# Non-additivity of Padé and Feenberg sums for separated fragments

The second- and third-order perturbation energies $E_2$ and $E_3$ of a set of non-interacting fragments are sums of fragment contributions. The Padé and Feenberg resummations both combine them into $E_2^2/(E_2-E_3)$, which is not a linear function of the two. We derive the resulting size-consistency error, its sign and the condition under which it vanishes, and we evaluate it for $n$ hydrogen molecules in a minimal basis.

## 1. Premises and conventions

The Hamiltonian is split as $H=H_0+V$. The family $H(\lambda)=H_0+\lambda V$ connects the unperturbed problem at $\lambda=0$ to the physical one at $\lambda=1$. The eigenvalue that starts from the lowest eigenvalue $E_0$ of $H_0$ has the Rayleigh–Schrödinger series

$$E(\lambda)=E_0+\lambda E_1+\lambda^2E_2+\lambda^3E_3+\dots$$

We call $E_0+E_1$ the reference energy and the remainder the correlation energy. We abbreviate

$$a=E_2,\qquad b=E_2-E_3,\qquad \rho=\frac{E_3}{E_2},\qquad\text{so that}\quad b=a(1-\rho). \tag{1}$$

A subscript $i$, $A$ or $B$ marks a quantity of one fragment. When fragments and their assembly appear together, symbols without such a subscript belong to the assembly. There are three premises.

- **P1 (non-degenerate reference).** Each fragment has a finite-dimensional state space on which $H_{0,i}$ and $V_i$ are Hermitian. The lowest eigenvalue of $H_{0,i}$ is non-degenerate.
- **P2 (separation).** Each fragment keeps a fixed number of electrons, and the state space of the assembly is the tensor product of the fragment spaces. Both parts of the Hamiltonian are sums, $H_0=\sum_iH_{0,i}$ and $V=\sum_iV_i$, where the operators labelled $i$ act on fragment $i$ alone.
- **P3 (signs).** For every fragment, $a_i\neq0$ and $b_i<0$.

A method is size-consistent if its energy for the assembly equals the sum of its energies for the fragments treated separately. For an approximate correlation energy $\mathcal E$ we define the size-consistency error as the whole minus the parts:

$$\Delta=\mathcal E-\sum_i\mathcal E_i. \tag{2}$$

A positive $\Delta$ means that the method places the assembly above the sum of its fragments.

## 2. The second- and third-order energies

Consider one system that satisfies P1. Let $\Phi_k$ be the orthonormal eigenvectors of $H_0$ and $\omega_k$ their eigenvalues, with $\omega_0=E_0$. A simple eigenvalue of a matrix that depends linearly on $\lambda$ is analytic near $\lambda=0$, and its eigenvector can be chosen analytic too. We write $\Psi(\lambda)=\Phi_0+\lambda\Psi_1+\lambda^2\Psi_2+\dots$ in intermediate normalisation, $\langle\Phi_0|\Psi_k\rangle=0$ for $k\ge1$.

Collecting the terms of order $\lambda$ and $\lambda^2$ in $H(\lambda)\Psi=E(\lambda)\Psi$ gives

$$\begin{aligned}(E_0-H_0)\Psi_1&=(V-E_1)\Phi_0,\\ (E_0-H_0)\Psi_2&=(V-E_1)\Psi_1-E_2\Phi_0.\end{aligned} \tag{3}$$

Projecting the eigenvalue equation on $\Phi_0$ gives $E(\lambda)=E_0+\lambda\langle\Phi_0|V|\Psi(\lambda)\rangle$. Hence $E_1=\langle\Phi_0|V|\Phi_0\rangle$ and $E_{k+1}=\langle\Phi_0|V|\Psi_k\rangle$. The reduced resolvent

$$G=\sum_{k\neq0}\frac{|\Phi_k\rangle\langle\Phi_k|}{E_0-\omega_k}$$

is Hermitian, annihilates $\Phi_0$ and inverts $E_0-H_0$ on the orthogonal complement of $\Phi_0$. It solves (3) as $\Psi_1=GV\Phi_0$ and $\Psi_2=G(V-E_1)\Psi_1$. Inserting these into the expression for $E_{k+1}$, and using $G=G(E_0-H_0)G$ in the second order, we obtain

$$\begin{aligned}E_2&=\langle\Phi_0|VGV|\Phi_0\rangle=\langle\Psi_1|E_0-H_0|\Psi_1\rangle,\\ E_3&=\langle\Psi_1|V-E_1|\Psi_1\rangle.\end{aligned} \tag{4}$$

Every denominator in $G$ is negative, so $a\le0$, and P3 makes $a<0$. Subtracting the two lines of (4) gives

$$b=-\langle\Psi_1|H-E_0-E_1|\Psi_1\rangle. \tag{5}$$

The premise $b<0$ therefore says that the mean energy of the normalised first-order correction lies above the reference energy. By (1), with $a<0$, it is equivalent to $\rho<1$.

## 3. The coefficients are additive

Let $\Psi_i(\lambda)$ and $E_i(\lambda)$ denote, in this paragraph, the eigenvector and eigenvalue of fragment $i$. By P2, each term of $H(\lambda)$ acts on one factor of the product $\bigotimes_i\Psi_i(\lambda)$. The product is thus an eigenvector of the assembly with eigenvalue $\sum_iE_i(\lambda)$.

At $\lambda=0$ it reduces to the product of the fragment references. Every other product of unperturbed eigenvectors contains at least one excited factor and has a higher unperturbed energy. The assembly therefore has a non-degenerate reference too, and the sum of the fragment eigenvalues is the branch that its perturbation series describes.

Two analytic functions that agree near $\lambda=0$ have equal Taylor coefficients, so each order of the energy is additive. The reference energy contributes no size-consistency error, and

$$a=\sum_ia_i,\qquad b=\sum_ib_i. \tag{6}$$

Both sums consist of negative terms, so the assembly also satisfies P3.

## 4. The Padé sum

The correlation part of the series begins as $\lambda^2(E_2+\lambda E_3+\dots)$. We replace it by a rational function with one pole and expand that function:

$$\frac{\lambda^2p}{1-q\lambda}=\lambda^2p+\lambda^3pq+\lambda^4pq^2+\dots$$

Matching the second and third orders requires $p=E_2$ and $q=E_3/E_2$. The approximant is

$$P(\lambda)=\frac{\lambda^2a}{1-\lambda\rho}. \tag{7}$$

The function $E_0+\lambda E_1+P(\lambda)$ is a polynomial of degree at most two divided by one of degree at most one, and it agrees with $E(\lambda)$ through $\lambda^3$. It is thus the $[2/1]$ Padé approximant of the energy, with the numerator degree written first. Since $\rho<1$, it has no pole for $0\le\lambda\le1$. At $\lambda=1$ the resummed correlation energy is

$$\mathcal E=\frac{a}{1-\rho}=\frac{E_2^2}{E_2-E_3}=\frac{a^2}{b}. \tag{8}$$

## 5. The Feenberg sum

Feenberg's construction changes the partition and leaves $H$ fixed. For a number $s>0$ we set

$$H_0'=\frac{H_0}{s},\qquad V'=V+\Bigl(1-\frac1s\Bigr)H_0.$$

The unperturbed eigenvectors and their order are unchanged, so P1 still holds. The reference energy $E_0'+E_1'=\langle\Phi_0|H|\Phi_0\rangle$ is unchanged as well.

All unperturbed energy differences are divided by $s$, which gives $G'=sG$. The term added to $V$ maps $\Phi_0$ onto a multiple of itself, which $G$ annihilates. Consequently $\Psi_1'=s\Psi_1$. We also have

$$V'-E_1'=V-E_1+\Bigl(1-\frac1s\Bigr)(H_0-E_0).$$

Applying (4) to the primed partition now yields

$$\begin{aligned}E_2'&=s^2\,\frac1s\,E_2=sa,\\ E_3'&=s^2\Bigl[E_3-\Bigl(1-\frac1s\Bigr)E_2\Bigr]=sa-s^2b.\end{aligned} \tag{9}$$

The correlation energy through third order is the parabola

$$f(s)=E_2'+E_3'=2sa-s^2b. \tag{10}$$

The eigenvalues of $H$ do not depend on $s$, and the Feenberg prescription imposes this property locally on the truncated sum by requiring $df/ds=0$. This gives $2a-2sb=0$, or $s=s_*$ with $s_*=a/b$. Completing the square,

$$f(s)=\frac{a^2}{b}-b\,(s-s_*)^2,\qquad s_*=\frac ab=\frac1{1-\rho}. \tag{11}$$

By P3, $s_*$ is positive and hence an admissible scale factor, and the stationary point is the minimum of $f$. Equation (9) shows that $E_3'$ vanishes at the same point. The value $f(s_*)=a^2/b$ coincides with (8), so the Padé and Feenberg sums built from $E_2$ and $E_3$ are the same number and have the same size-consistency error. We write $s_i=a_i/b_i$ for the optimal factor of fragment $i$.

## 6. The error for two fragments

For fragments $A$ and $B$, equations (2), (6) and (8) give

$$\Delta=\frac{(a_A+a_B)^2}{b_A+b_B}-\frac{a_A^2}{b_A}-\frac{a_B^2}{b_B}.$$

Over the common denominator $b_Ab_B(b_A+b_B)$, which is non-zero by P3, the numerator is

$$\begin{aligned}&(a_A+a_B)^2b_Ab_B-(a_A^2b_B+a_B^2b_A)(b_A+b_B)\\ &\quad=2a_Aa_Bb_Ab_B-a_A^2b_B^2-a_B^2b_A^2\\ &\quad=-(a_Ab_B-a_Bb_A)^2.\end{aligned}$$

In the first step the terms $a_A^2b_Ab_B$ and $a_B^2b_Ab_B$ cancel between the two products. The result is

$$\boxed{\;\Delta=-\frac{(a_Ab_B-a_Bb_A)^2}{b_Ab_B\,(b_A+b_B)}\;} \tag{12}$$

**Sign.** The denominator is a product of three negative factors, so $\Delta\ge0$. The resummed energy of the pair lies at or above the sum of the resummed fragment energies.

**Condition for additivity.** Substituting $b_i=a_i(1-\rho_i)$ gives

$$a_Ab_B-a_Bb_A=a_Aa_B(\rho_A-\rho_B). \tag{13}$$

Since $a_Aa_B\neq0$, the error vanishes if and only if $E_3/E_2$ has the same value on both fragments. Identical replicas meet this condition, and so do different fragments whose ratios coincide.

**Form in terms of the scale factors.** Substituting $a_i=b_is_i$ instead gives $a_Ab_B-a_Bb_A=b_Ab_B(s_A-s_B)$, and (12) becomes

$$\Delta=-\frac{b_Ab_B}{b_A+b_B}\,(s_A-s_B)^2. \tag{14}$$

**Order at which the error enters.** Replacing $V$ by $\lambda V$, with $0<\lambda\le1$, turns $a_i$ into $\lambda^2a_i$ and $\rho_i$ into $\lambda\rho_i$. The square of (13) then carries $\lambda^{10}$, and the denominator of (12) carries $\lambda^6$. We find

$$\Delta(\lambda)=-\lambda^4\,\frac{a_Aa_B}{a_A+a_B}\,\frac{(\rho_A-\rho_B)^2}{(1-\lambda\rho_A)(1-\lambda\rho_B)(1-\lambda\rho)}, \tag{15}$$

where $\rho=(a_A\rho_A+a_B\rho_B)/(a_A+a_B)$ is the ratio for the pair. For unequal ratios the error starts in fourth order. Through third order the approximant (7) reproduces the additive coefficients of Section 3. In fourth order it supplies $a\rho^2=E_3^2/E_2$, and the non-additivity of this coefficient is the leading term of (15).

## 7. Any number of fragments

At a fixed $s$, the function (10) is linear in $a$ and $b$. By (6) it is additive: $f(s)=\sum_if_i(s)$. Its minimum lies at

$$s_*=\frac{\sum_ia_i}{\sum_ib_i}=\sum_i\frac{b_i}{b}\,s_i. \tag{16}$$

The weights $b_i/b$ are positive and sum to one, so the scale factor of the assembly is a weighted mean of the fragment factors. Equation (11) for fragment $i$, evaluated at this mean, reads $f_i(s_*)=\mathcal E_i-b_i(s_*-s_i)^2$. Summing over the fragments and using $\mathcal E=f(s_*)$ gives

$$\Delta=\sum_i(-b_i)\,(s_i-s_*)^2. \tag{17}$$

The error is $-b$ times the weighted variance of the fragment scale factors. Every term is non-negative, so $\Delta=0$ if and only if all $s_i$ are equal, which by (11) means that all $\rho_i$ are equal. Four consequences follow.

**The error comes from the shared optimisation.** A common $s$ fixed in advance gives the additive energy $\sum_if_i(s)$. Scaling each fragment separately, $H_0'=\sum_iH_{0,i}/s_i$, preserves P2 and gives the additive energy $\sum_i\mathcal E_i$ through third order. The error (17) arises when a single factor is optimised for the assembly, because a fragment with $s_i\neq s_*$ is then evaluated away from its own minimum.

**Identical replicas are additive.** For $n$ copies of fragment $A$,

$$\mathcal E=\frac{(na_A)^2}{nb_A}=n\,\mathcal E_A. \tag{18}$$

Equations (12) and (18) hold for the same method. Proportionality to $n$ for identical replicas therefore does not imply size consistency.

**A mixture has an error proportional to its size.** Take $n_A$ copies of $A$ and $n_B$ copies of $B$. By (18) each group is additive within itself and keeps the scale factor of its members. We may treat the groups as two fragments with $b$ values $n_Ab_A$ and $n_Bb_B$, and (14) gives

$$\Delta=-\frac{n_An_B\,b_Ab_B}{n_Ab_A+n_Bb_B}\,(s_A-s_B)^2. \tag{19}$$

Multiplying both numbers by a common factor multiplies $\Delta$ by that factor. At fixed composition the error per fragment is independent of the size of the assembly.

**One different fragment gives a bounded error.** With $n_A=n-1$ and $n_B=1$, equation (19) becomes

$$\Delta_n=\frac{(n-1)b_A}{(n-1)b_A+b_B}\,\Delta_\infty,\qquad \Delta_\infty=-b_B(s_A-s_B)^2. \tag{20}$$

The prefactor rises monotonically from zero at $n=1$ towards one. In the limit, (16) gives $s_*\to s_A$, and fragment $B$ contributes $\mathcal E_B+\Delta_\infty=f_B(s_A)$. It is then evaluated with the scale factor of fragments with which it does not interact.

## 8. Hydrogen molecules in a minimal basis

We use atomic units and clamped nuclei. Each molecule has bond length $R$ and one real, normalised $s$ function on each nucleus, $\chi_1$ and $\chi_2$, with overlap $S$. All intermolecular interactions and overlaps are set to zero, and each molecule keeps two electrons. We choose the Møller–Plesset partition, in which $H_0$ is the sum of the restricted Hartree–Fock operators of the electrons. It separates into molecular terms, so P2 holds.

### One molecule

Inversion symmetry fixes the orbitals as $g,u=(\chi_1\pm\chi_2)/\sqrt{2(1\pm S)}$. The reference $\Phi_0$ has both electrons in $g$. Determinants with one electron in each orbital are odd under inversion and do not couple to it. The remaining determinant, $\Phi_d$, has both electrons in $u$.

Let $h_g$ and $h_u$ be the diagonal one-electron integrals. In chemists' notation, define $J_{gg}=(gg|gg)$, $J_{uu}=(uu|uu)$, $J_{gu}=(gg|uu)$ and $K=(gu|gu)$. By the Slater–Condon rules, the two determinants have electronic energies $2h_g+J_{gg}$ and $2h_u+J_{uu}$, and their coupling is $K$. The orbital energies are $\varepsilon_g=h_g+J_{gg}$ and $\varepsilon_u=h_u+2J_{gu}-K$. The gaps between the determinants under $H_0$ and under $H$ are, respectively,

$$D=2(\varepsilon_u-\varepsilon_g),\qquad W=2(h_u-h_g)+J_{uu}-J_{gg}. \tag{21}$$

The nuclear repulsion is a constant and cancels from $V-E_1$. In the basis $(\Phi_0,\Phi_d)$,

$$H_0-E_0=\begin{pmatrix}0&0\\0&D\end{pmatrix},\qquad V-E_1=\begin{pmatrix}0&K\\K&W-D\end{pmatrix}. \tag{22}$$

The first-order correction is $\Psi_1=-(K/D)\Phi_d$, and (4) gives

$$a=-\frac{K^2}{D},\qquad E_3=\frac{K^2(W-D)}{D^2},\qquad b=-\frac{K^2W}{D^2}. \tag{23}$$

P1 and P3 hold when $D>0$, $W>0$ and $K\neq0$. From (1), (8) and (11),

$$\rho=1-\frac WD,\qquad s_*=\frac DW,\qquad \mathcal E=-\frac{K^2}{W}. \tag{24}$$

For one molecule, the resummation replaces the gap $D$ in the second-order energy by the gap $W$. For $n$ identical molecules, (18) gives $-nK^2/W$. Molecules with different bond lengths are additive if and only if they share the ratio $W/D$.

### The integrals

We take each basis function to be a single Gaussian, $(2\alpha/\pi)^{3/4}e^{-\alpha r^2}$, with $r$ measured from its nucleus. By the Gaussian product theorem, $\chi_1\chi_2$ is $S=e^{-\alpha R^2/2}$ times a unit Gaussian charge of exponent $2\alpha$ at the bond midpoint. A unit Gaussian charge of exponent $\gamma$ produces at distance $d$ the potential

$$v_\gamma(d)=\frac{\operatorname{erf}(\sqrt\gamma\,d)}{d},\qquad v_\gamma(0)=2\sqrt{\gamma/\pi}.$$

Two such charges of exponent $2\alpha$ repel with energy $v_\alpha(d)$, because their convolution has exponent $\alpha$. The one-electron integrals, each a kinetic term plus the attraction to both nuclei, are

$$\begin{aligned}h_{11}&=\tfrac32\alpha-v_{2\alpha}(0)-v_{2\alpha}(R),\\ h_{12}&=S\bigl[\tfrac12\alpha(3-\alpha R^2)-2v_{2\alpha}(R/2)\bigr].\end{aligned}$$

The distinct two-electron integrals are $U=(11|11)=v_\alpha(0)$, $C=(11|22)=v_\alpha(R)$, $L=(11|12)=Sv_\alpha(R/2)$ and $X=(12|12)=S^2v_\alpha(0)$. Expanding $g$ and $u$ in the basis gives, with the upper signs for $g$,

$$h_{g,u}=\frac{h_{11}\pm h_{12}}{1\pm S},\qquad J_{gg,uu}=\frac{U+C\pm4L+2X}{2(1\pm S)^2},$$

$$J_{gu}=\frac{U+C-2X}{2(1-S^2)},\qquad K=\frac{U-C}{2(1-S^2)}.$$

## 9. Numerical illustration

We assume a Gaussian exponent $\alpha$ of 0.4 bohr$^{-2}$ and two bond lengths: 1.4 bohr for geometry $A$ and 2.8 bohr for the stretched geometry $B$. All results below belong to this model. The integrals of Section 8 and equations (21), (23) and (24) give the following values for one molecule.

| Quantity | Geometry $A$ | Geometry $B$ |
|---|---|---|
| $D$ (eV) | 55.63 | 30.85 |
| $W$ (eV) | 34.00 | 13.16 |
| $K$ (eV) | 3.749 | 5.133 |
| $a=E_2$ (meV) | -252.6 | -854.1 |
| $E_3$ (meV) | -98.2 | -489.8 |
| $b$ (meV) | -154.4 | -364.3 |
| $\rho$ | 0.3888 | 0.5734 |
| $s_i$ | 1.636 | 2.344 |
| $\mathcal E_i$ (meV) | -413.2 | -2002.2 |

In both geometries $D$, $W$ and $K$ are positive, so the premises hold. When all $n$ molecules have geometry $A$, the resummed correlation energy is -413.2 meV per molecule for every $n$, and $\Delta=0$.

Now stretch one of the $n$ molecules to geometry $B$. Its ratio $\rho$ becomes larger than that of the others, so the error is positive. In the next table the assembly energy comes from (6) and (8), the fragment sum is $(n-1)\mathcal E_A+\mathcal E_B$, and their difference $\Delta_n$ is evaluated from (20).

| $n$ | Assembly (meV) | Fragment sum (meV) | $\Delta_n$ (meV) |
|---|---|---|---|
| 2 | -2361.1 | -2415.4 | 54.4 |
| 3 | -2744.9 | -2828.7 | 83.8 |
| 10 | -5576.6 | -5721.3 | 144.7 |
| 100 | -42733.8 | -42912.2 | 178.4 |

For three molecules, building the $8\times8$ product-space matrices from (22) and applying (4) and (8) to them directly gives an error of 83.8 meV, in agreement with (20). As $n$ grows, the error approaches $\Delta_\infty$, which is 182.7 meV, or 9.1 % of the magnitude of the stretched molecule's resummed correlation energy.

The error $\Delta_n$ of (20) is plotted against the bond length $R_B$ of one molecule, up to the tabulated 2.8 bohr, with the other $n-1$ molecules held at $R_A$ = 1.4 bohr and $\alpha$ at 0.4 bohr$^{-2}$. It vanishes quadratically at $R_B=R_A$, where the molecules are identical replicas, and is positive on both sides, small under compression and steeply rising under stretching. At every other bond length it grows with $n$ and stays below $\Delta_\infty$.

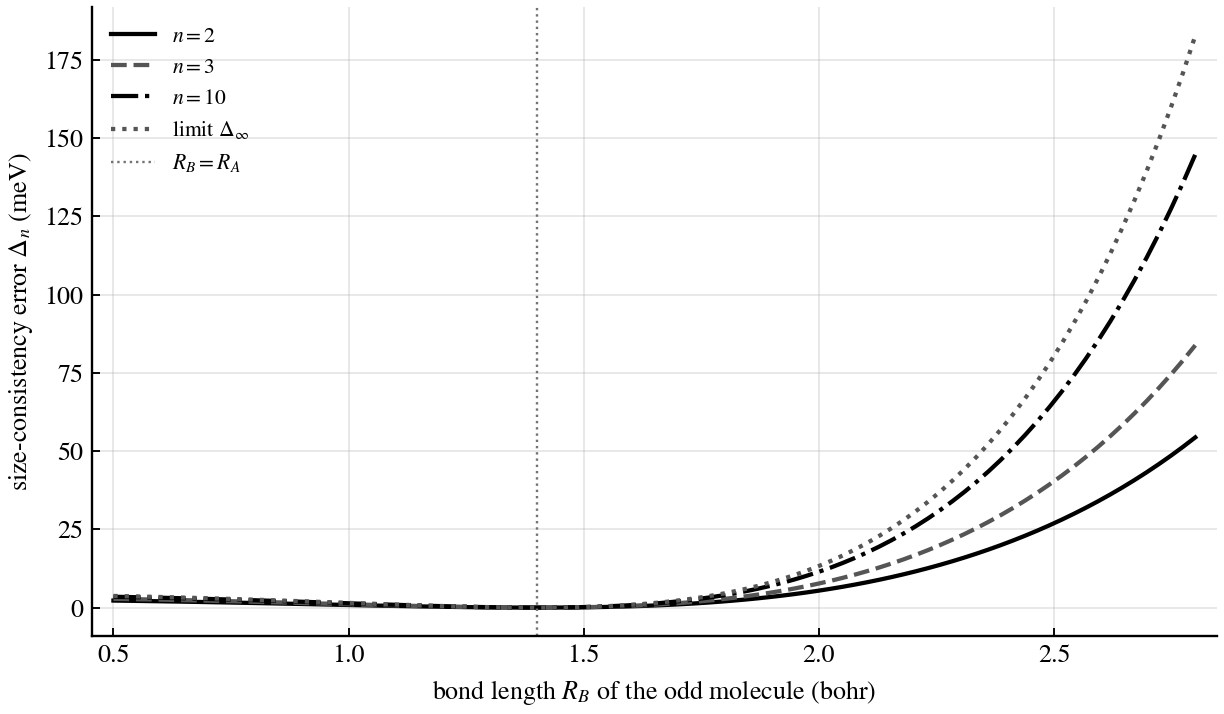

The correlation contribution to the energy of stretching one molecule is $\mathcal E_B-\mathcal E_A+\Delta_n$. It is -1589.0 meV for an isolated molecule and tends to -1406.3 meV as unstretched molecules are added, although none of them interacts with the molecule being stretched.